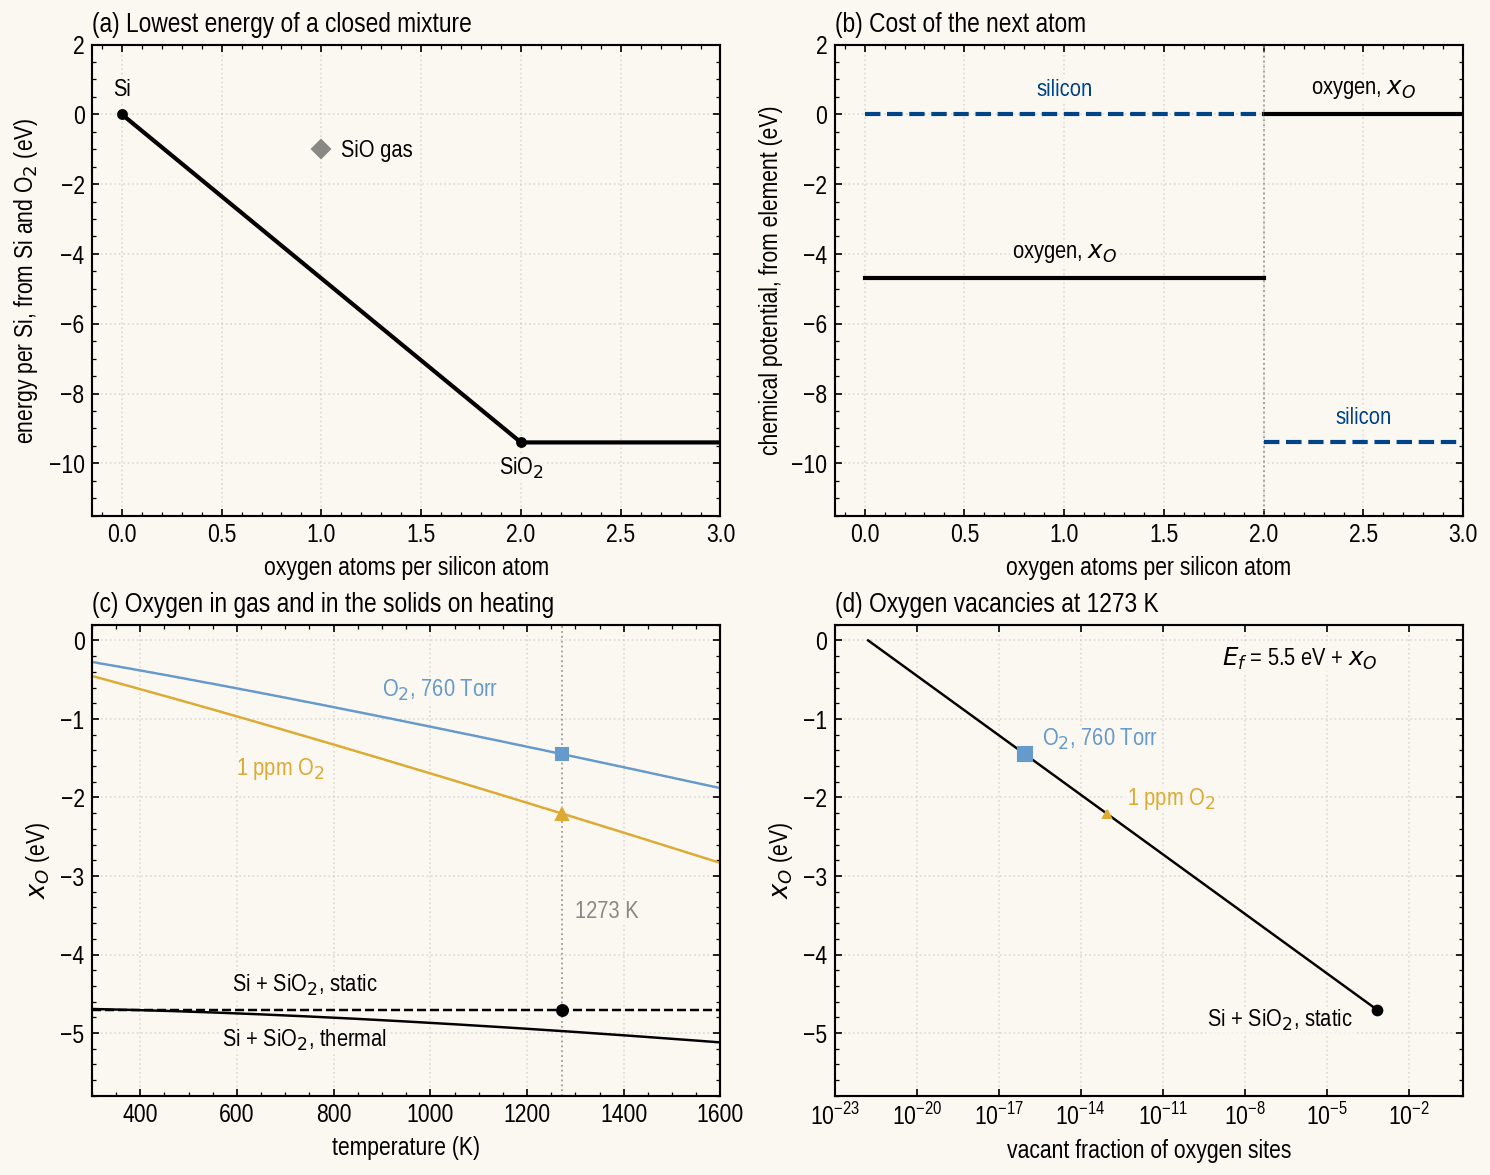

**Exercise**

Silicon and silica are modelled with static energies, without atomic vibrations. Here $x_O$ is the chemical potential of an oxygen atom, counted from half an O₂ molecule.

1. In (a), find the slope left of the kink. Why doesn't it depend on how much silica is present?
2. In (b), compare the two jumps at the dotted line. What combination stays fixed?
3. In (c), how far apart are the triangle and the black dot?
4. Predict the ratio of vacant fractions for these two oxygen reservoirs, using $k_BT=0.110$ eV. Check it in (d). Does the illustrative 5.5 eV matter?

**Solution**

1. The slope is $-9.4/2=-4.7$ eV per oxygen atom. Added oxygen turns silicon into silica; the amounts change, but the reaction doesn't.

2. Oxygen rises by 4.7 eV and silicon falls by 9.4 eV. Silica contains two oxygens per silicon, so $x_{Si}+2x_O=-9.4$ eV on both sides, with $x_{Si}$ counted from bulk silicon.

3. About $4.7-2.2=2.5$ eV.

4. Vacancies are rare, so $f\approx e^{-E_f/k_BT}$. The ratio is $e^{2.5/0.110}\approx7\times10^9$, favouring Si + SiO₂: nearly ten decades, as in (d). The 5.5 eV cancels from the ratio, but sets both absolute fractions. The vacancy's own vibrations would cancel too, but those of silicon and silica lower $x_O$ by about 0.27 eV (solid black curve in (c)), making the ratio about 12 times larger.